# Appendix A. Output low level of a pseudo-NMOS gate

A pseudo-NMOS gate has one p-channel load, with its source at the supply and its gate at ground, and a network of n-channel drivers between the output and ground. The load stays on when the drivers conduct, so the output low level $V_{OL}$ is the voltage at which the drivers sink the current that the load delivers. A model with two transistors, two sites in each channel and one unknown node voltage determines this level in closed form. Its solution coincides with that of continuous square-law channels, as Section A.6 proves.

## A.1 Premises and conventions

Potentials are measured from ground. The supply is $V_{DD}$ and the output voltage is $V$, with $0\le V\le V_{DD}$. The thresholds are $V_{Tn}>0$ and $V_{Tp}<0$, and we abbreviate

$$
\theta=|V_{Tp}|,\qquad a=V_{DD}-V_{Tn},\qquad b=V_{DD}-\theta .
\tag{A.1}
$$

The supply is taken to exceed both $V_{Tn}+\theta$ and $2\theta$, so that $\theta<a$ and $\theta<b$.

A transistor of width $W$ and length $L$ has the gain factor $k=k'W/L$. Here $k'=\mu C_{ox}$, with $\mu$ the mobility and $C_{ox}$ the gate capacitance per area. The driver-to-load ratio is $r=k_n/k_p$. The currents $I_n$ of the driver and $I_p$ of the load are counted positive from the supply towards ground, and $(x)_+$ means $\max(x,0)$. Four premises define the devices and the circuit.

1. At a point of channel potential $\varphi$ the mobile charge per area has the magnitude $C_{ox}u$. For a gate voltage $V_G$ the local overdrive is $u=(V_G-V_{Tn}-\varphi)_+$ in an n-channel and $u=(\varphi-V_G-\theta)_+$ in a p-channel. The thresholds do not depend on $\varphi$.
2. The carriers drift with a constant mobility.
3. If the overdrive vanishes at the drain, the channel ends at $u=0$ and the remaining voltage drops across a region of zero length. This state is called saturation; the state with $u>0$ at both ends is called triode.
4. There is no gate, junction or subthreshold current, the wires have no resistance, and the output feeds no steady current to other circuits. A high input is at $V_{DD}$, and a low input lies between $0$ and $V_{Tn}$.

## A.2 A channel with two sites

Divide a channel into $N$ links of length $L/N$, joining the sites $j=0,\dots,N$. The end sites carry the source and drain overdrives, $u_0=u_S$ and $u_N=u_D$. Give each link the conductance of a uniform sheet with the mean charge of its two sites, which is $Nk(u_j+u_{j+1})/2$. By premise 1 the voltage across the link has the magnitude $u_j-u_{j+1}$. In the steady state every link carries the same current,

$$
I=Nk\,\frac{u_j+u_{j+1}}{2}\,(u_j-u_{j+1})=\frac{Nk}{2}\left(u_j^2-u_{j+1}^2\right).
\tag{A.2}
$$

When the $N$ equations are added, the interior sites cancel in pairs. Division by $N$ leaves

$$
I=\frac{k}{2}\left(u_S^2-u_D^2\right).
\tag{A.3}
$$

Adding the first $j$ equations gives the interior overdrives,

$$
u_j^2=u_S^2-\frac{j}{N}\left(u_S^2-u_D^2\right).
\tag{A.4}
$$

The current (A.3) does not contain $N$. A single link, with one site at the source and one at the drain, therefore has the same terminal characteristic as a chain of any length, and we take $N=1$.

For an n-channel with gate-source voltage $V_{GS}>V_{Tn}$ and drain-source voltage $V_{DS}$, the source overdrive is $u_S=V_{GS}-V_{Tn}$. In triode $u_D=u_S-V_{DS}$, and (A.3) becomes $I=k(u_SV_{DS}-V_{DS}^2/2)$. In saturation $u_D=0$, and it becomes $I=ku_S^2/2$. These two expressions are the square law, with the factor $1/2$ written outside $k$.

## A.3 The one-node gate in closed form

### Current balance

Connect one driver, with its input high, to the load. Premise 1 assigns the four site overdrives.

| Device | Gate | Source | Drain | $u_S$ | $u_D$ |
|---|---|---|---|---|---|
| Driver | $V_{DD}$ | $0$ | $V$ | $a$ | $(a-V)_+$ |
| Load | $0$ | $V_{DD}$ | $V$ | $b$ | $(V-\theta)_+$ |

The driver is in triode for $V<a$, and the load is saturated for $V\le\theta$. Equation (A.3) gives the net current drawn from the output as $I_n-I_p=(k_p/2)F(V)$, where

$$
F(V)=r\left[a^2-(a-V)_+^2\right]-\left[b^2-(V-\theta)_+^2\right].
\tag{A.5}
$$

The low level solves $F(V_{OL})=0$. At the ends of the voltage range $F(0)=-b^2<0$ and $F(V_{DD})=ra^2>0$. The slope is

$$
F'(V)=2r(a-V)_++2(V-\theta)_+ .
\tag{A.6}
$$

Because $\theta<a$, at least one of the two terms is positive at every $V$. Hence $F$ increases strictly and has a single root. If the output has a capacitance $C$, then $C\,dV/dt=-(k_p/2)F(V)$, and $V$ moves towards this root from either side. Monotonicity also gives, for any voltage $V^*$ in the range, the equivalence

$$
V_{OL}\le V^*\quad\Longleftrightarrow\quad F(V^*)\ge0 .
\tag{A.7}
$$

### Saturated load

Setting $V^*=\theta$ in (A.7) shows that the load is saturated at the operating point when

$$
r\ge r_s=\frac{b^2}{\theta\,(2a-\theta)} .
\tag{A.8}
$$

The driver is then in triode, since $V_{OL}\le\theta<a$. The balance reduces to

$$
r\,V_{OL}\,(2a-V_{OL})=b^2,
\tag{A.9}
$$

or $(a-V_{OL})^2=a^2-b^2/r$. The quantity $a-V_{OL}$ is the drain overdrive of the driver and is positive, which selects the positive square root. In the original variables,

$$
\boxed{V_{OL}=(V_{DD}-V_{Tn})-\sqrt{(V_{DD}-V_{Tn})^2-\frac{k_p}{k_n}\left(V_{DD}-|V_{Tp}|\right)^2}}
\tag{A.10}
$$

Under condition (A.8) the radicand is at least $(a-\theta)^2$, so the root is real. The gain factors enter through their ratio: widening both transistors by the same factor leaves $V_{OL}$ unchanged.

On this branch the load fixes the supply current and the static power,

$$
I_p=\tfrac12k_pb^2,\qquad P=V_{DD}I_p .
\tag{A.11}
$$

A wider driver thus lowers $V_{OL}$ at constant power.

### Least ratio for a given level

Let the specification be $V_{OL}\le V^*$, with $0<V^*\le\theta$. By (A.7) it is equivalent to

$$
r\ge r_{\min}=\frac{\left(V_{DD}-|V_{Tp}|\right)^2}{V^*\left[2(V_{DD}-V_{Tn})-V^*\right]} .
\tag{A.12}
$$

The denominator $V^*(2a-V^*)$ increases with $V^*$ below $a$, so $r_{\min}\ge r_s$. A gate that meets (A.12) therefore also meets the saturation condition (A.8). In terms of the geometric ratio $G=(W/L)_n/(W/L)_p$ the requirement reads

$$
G\ge G_{\min}=\frac{k_p'}{k_n'}\,r_{\min}.
\tag{A.13}
$$

For large $r$, expansion of (A.10) gives the leading term $V_{\rm lin}=b^2/(2ra)$, which is the load current times the driver resistance $1/(k_na)$ at zero drain voltage. Equation (A.9) relates this term to the full solution:

$$
V_{\rm lin}=V_{OL}\left(1-\frac{V_{OL}}{2a}\right).
\tag{A.14}
$$

The leading term lies below $V_{OL}$ by the fraction $V_{OL}/(2a)$. A ratio chosen from $V_{\rm lin}=V^*$ falls short of $r_{\min}$ by the fraction $V^*/(2a)$.

### Load in triode

For $r<r_s$ the root lies above $\theta$. It stays at or below $a$ as long as $F(a)\ge0$, that is, for $r\ge r_t=[b^2-(a-\theta)^2]/a^2$. Between $r_t$ and $r_s$ both drain overdrives contribute to (A.5), and the balance is

$$
(r-1)V^2-2(ra-\theta)V+b^2-\theta^2=0 .
\tag{A.15}
$$

The root at which $F'>0$, written in a form that includes $r=1$, is

$$
V_{OL}=\frac{b^2-\theta^2}{ra-\theta+\sqrt{(ra-\theta)^2-(r-1)(b^2-\theta^2)}} .
\tag{A.16}
$$

It joins (A.10) at $r=r_s$, where both equal $\theta$.

For $b^2/a^2\le r<r_s$, expression (A.10) still has a real value $\tilde V$, which exceeds $\theta$. Substitution in (A.5) gives $F(\tilde V)=(\tilde V-\theta)^2>0$, so that $\tilde V$ is an upper bound on the low level there. For $r<b^2/a^2$ expression (A.10) has no real value, although the balance retains its single root.

## A.4 The worst process corner

Let $k_n'$, $k_p'$, $V_{Tn}$ and $\theta$ vary independently within intervals on which the premises hold, at fixed supply and geometry. A device is called slow when its $k'$ is at the lower end and its threshold magnitude at the upper end of the interval, and fast in the opposite case. At fixed $V$, and with $b=V_{DD}-\theta$, equation (A.5) gives

$$
\begin{aligned}
\partial F/\partial r&=a^2-(a-V)_+^2\ge0,\\
\partial F/\partial a&=2r\left[a-(a-V)_+\right]\ge0,\\
\partial F/\partial\theta&=2\left[b-(V-\theta)_+\right]\ge0 .
\end{aligned}
\tag{A.17}
$$

Since $F$ increases with $V$, a change that raises $F$ lowers its root. The low level is therefore highest where $r$, $a$ and $\theta$ are smallest, which means small $k_n'$, large $V_{Tn}$, large $k_p'$ and small $|V_{Tp}|$. This is the slow-NMOS, fast-PMOS corner. A gate that meets the specification there meets it for every parameter set within the intervals.

On the saturated branch the sensitivities follow by differentiating (A.10). With $s=a-V_{OL}$ they are

$$
\frac{\partial V_{OL}}{\partial V_{Tn}}=\frac{V_{OL}}{s},\qquad
\frac{\partial V_{OL}}{\partial\theta}=-\frac{b}{rs},\qquad
r\frac{\partial V_{OL}}{\partial r}=-\frac{b^2}{2rs}.
\tag{A.18}
$$

## A.5 A ROM row gate at 2.5 V

Consider a four-input NOR gate that drives one row line of a read-only memory from a supply of 2.5 V. With all inputs low no driver conducts, the load current must vanish, and the row is at $V_{DD}$. With one input high the gate is the one-node circuit of Section A.3. The specification for the low row is $V^*$ = 0.25 V.

All process parameters are assumed values of a model process, and the results are those of this model. The assumed typical thresholds are $V_{Tn}=|V_{Tp}|$ = 0.5 V, and the assumed typical gains are $k_n'$ = 120 µA/V² and $k_p'$ = 40 µA/V². The corners shift each threshold by an assumed 0.1 V and each $k'$ by an assumed fraction $f$ = 0.1, in either direction.

### Sizing

In the slow-NMOS, fast-PMOS corner $a$ = 1.90 V, $b$ = 2.10 V and $\theta$ = 0.400 V. The gains are $k_n'$ = 108 µA/V² and $k_p'$ = 44 µA/V². The specification lies below $\theta$, so (A.12) applies and gives $r_{\min}$ = 4.97. By (A.13) the least geometric ratio is $G_{\min}$ = 2.02. Sizing from the leading term $V_{\rm lin}$ would miss these ratios by 6.6 %.

At the typical point the same equations give $r_{\min}$ = 4.27 and $G_{\min}$ = 1.42. The corner thus raises the required geometric ratio by a factor of 1.42. This is the product of $(1+f)/(1-f)$ = 1.22 from the gains and 1.16 from the thresholds. A gate built with the typical least ratio would have $r$ = 3.49 in the corner. Its load would still be saturated, and its low level of 0.368 V would violate the specification.

We choose the assumed dimensions $(W/L)_p$ = 1 and $(W/L)_n$ = 2.2, for which $G$ exceeds the corner value of $G_{\min}$. The table lists $r$ and $V_{OL}$ for this geometry, together with the least geometric ratio that each corner would need by itself.

| NMOS, PMOS | $a$ (V) | $b$ (V) | $r$ | $V_{OL}$ (V) | $G_{\min}$ |
|---|---|---|---|---|---|
| fast, slow | 2.10 | 1.90 | 8.07 | 0.109 | 0.997 |
| slow, slow | 1.90 | 1.90 | 6.60 | 0.150 | 1.36 |
| typical | 2 | 2 | 6.60 | 0.158 | 1.42 |
| fast, fast | 2.10 | 2.10 | 6.60 | 0.166 | 1.49 |
| slow, fast | 1.90 | 2.10 | 5.40 | 0.229 | 2.02 |

Every level lies below $V^*$ and hence below $\theta$, so the load is saturated in all five cases. The last row has the highest level, as (A.17) requires.

### Operating point in the worst corner

The driver sites have the overdrives 1.90 V and 1.67 V, and the load sites have 2.10 V and zero. Equation (A.3) gives 97.0 µA for each device, and the gate dissipates 0.243 mW while the row is low. The level lies 0.371 V below $V_{Tn}$. Memory transistors with their gates on the row and the same threshold as the drivers are therefore off.

From (A.18), $V_{OL}$ rises by 0.137 V per volt of $V_{Tn}$ and falls by 0.233 V per volt of $|V_{Tp}|$. To first order it falls by 2.44 mV for each per cent of increase in $r$.

### The boundary of the saturated branch

In this corner $r_s$ = 3.24 and $r_t$ = 0.598, and the radicand of (A.10) vanishes at $r$ = 1.22. The next table compares (A.10) with the numerical root of the full current balance as the ratio is reduced.

| $r$ | Load | Root of the balance (V) | Expression (A.10) (V) |
|---|---|---|---|
| 8 | saturated | 0.1511 | 0.1511 |
| 4 | saturated | 0.3165 | 0.3165 |
| 3 | triode | 0.4370 | 0.4371 |
| 2 | triode | 0.6963 | 0.7147 |
| 1 | triode | 1.4167 | not real |

The two columns agree for $r>r_s$. In the last three rows the root equals (A.16), and (A.10) lies above it wherever it is real.

Compared with the root of the full balance, expression (A.10) is exact for $r\ge r_s$ = 3.24 and increasingly too high as $r$ falls below $r_s$, whereas the leading term $V_{\rm lin}$ is too low throughout the plotted range and approaches the root at large $r$. The figure shows all three against $r$ on logarithmic axes for the worst corner, with $a$ = 1.90 V, $b$ = 2.10 V and $\theta$ = 0.400 V. The root crosses the specification of 0.25 V at $r_{\min}$ = 4.97, on the saturated branch.

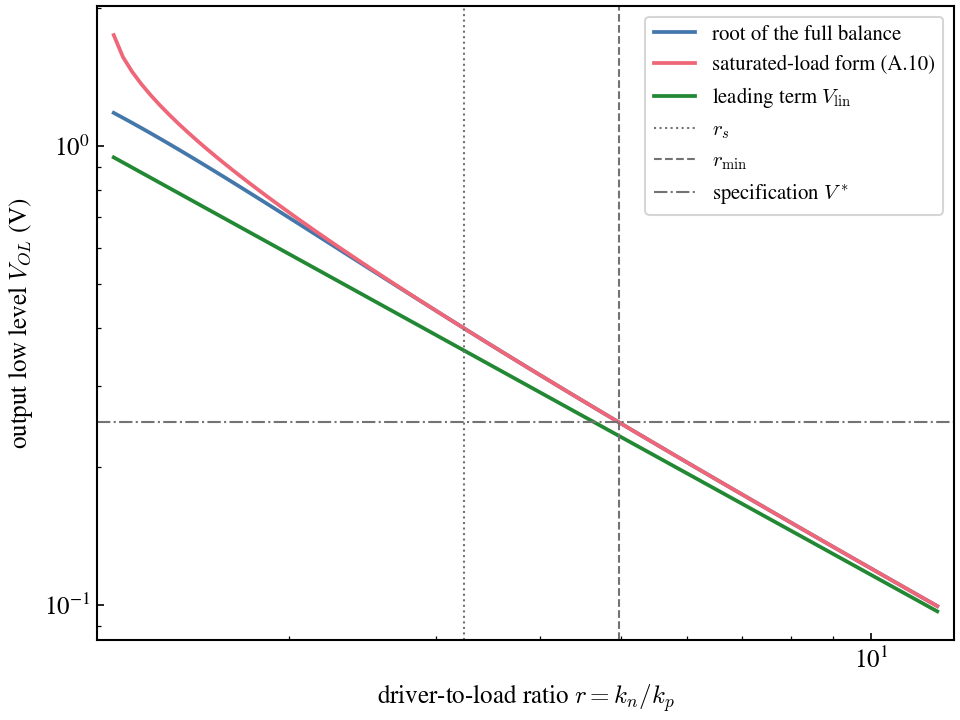

## A.6 Comparison with the general statement

### Continuous channels

In a continuous channel, with $x$ running from source to drain, premises 1 and 2 give $I=-\mu C_{ox}W\,u\,du/dx$. The steady current is independent of $x$, and integration over the length yields

$$
I=\frac{\mu C_{ox}W}{L}\int_{u_D}^{u_S}u\,du=\frac{k}{2}\left(u_S^2-u_D^2\right).
\tag{A.19}
$$

This is (A.3). The single link of Section A.2 evaluates the integral by the trapezoidal rule, which has no error here because the integrand is linear in $u$. Integration up to $x=jL/N$ likewise reproduces (A.4), so the sites of every chain lie on the continuous profile.

### Networks of drivers

Let the pull-down network consist of any number of drivers with a common threshold. A driver with a low input has zero overdrive at both ends and carries no current. Assign to each node $i$, at the potential $\varphi_i$, the variable

$$
w_i=\tfrac12\,(a-\varphi_i)_+^2 .
\tag{A.20}
$$

By (A.19), a driver with a high input and the gain factor $k_{il}$ carries the current $k_{il}(w_l-w_i)$ from node $i$ to node $l$. Kirchhoff's current law at the internal nodes is then linear in the $w_i$ and has the form of a resistor network with the conductances $k_{il}$. Ground is held at $w=a^2/2$ and the output at $w=(a-V)_+^2/2$. The total current is therefore

$$
I_n=\frac{k_{\rm eff}}{2}\left[a^2-(a-V)_+^2\right],
\tag{A.21}
$$

where $k_{\rm eff}$ is the equivalent conductance of that network between output and ground. Gain factors add in parallel, and their reciprocals add in series.

Equation (A.21) is the driver current of the one-node model with $k_n$ replaced by $k_{\rm eff}$. This proves the general statement: under the premises of Section A.1, a pseudo-NMOS gate with continuous channels and any conducting driver network has the low level

$$
V_{OL}=a-\sqrt{a^2-\frac{k_p}{k_{\rm eff}}\,b^2}\qquad\text{for}\qquad \frac{k_{\rm eff}}{k_p}\ge r_s .
\tag{A.22}
$$

### Numerical comparison

The last table tests this reduction for the worst corner and the dimensions of Section A.5. The direct values are obtained by solving the current equations numerically, link by link or device by device. In the series case the device with gain $k_n$ is next to ground, and the one with gain $2k_n$ is next to the output.

| Circuit | $k_{\rm eff}/k_p$ | Direct solution (V) | Closed form (V) |
|---|---|---|---|
| One driver, three sites per channel | 5.40 | 0.2287 | 0.2287 |
| One driver, continuous channels | 5.40 | 0.2287 | 0.2287 |
| Two drivers in parallel | 10.8 | 0.1107 | 0.1107 |
| Four drivers in parallel | 21.6 | 0.0545 | 0.0545 |
| $k_n$ and $2k_n$ in series | 3.60 | 0.3557 | 0.3557 |

All five circuits satisfy $k_{\rm eff}/k_p>r_s$, and each direct solution equals the closed form. With three sites per channel the middle sites lie at the potentials 0.111 V in the driver and 1.88 V in the load; adding them changes neither the current nor the output level.

For the NOR row gate with $m$ of its identical drivers on, $k_{\rm eff}=mk_n$, and by (A.22) the low level falls as $m$ grows. The highest level over all input patterns with a conducting driver and over all process corners therefore belongs to a single high input in the slow-NMOS, fast-PMOS corner. For the model process, $G\ge$ 2.02 is the necessary and sufficient condition for the row to stay at or below 0.25 V in all these cases.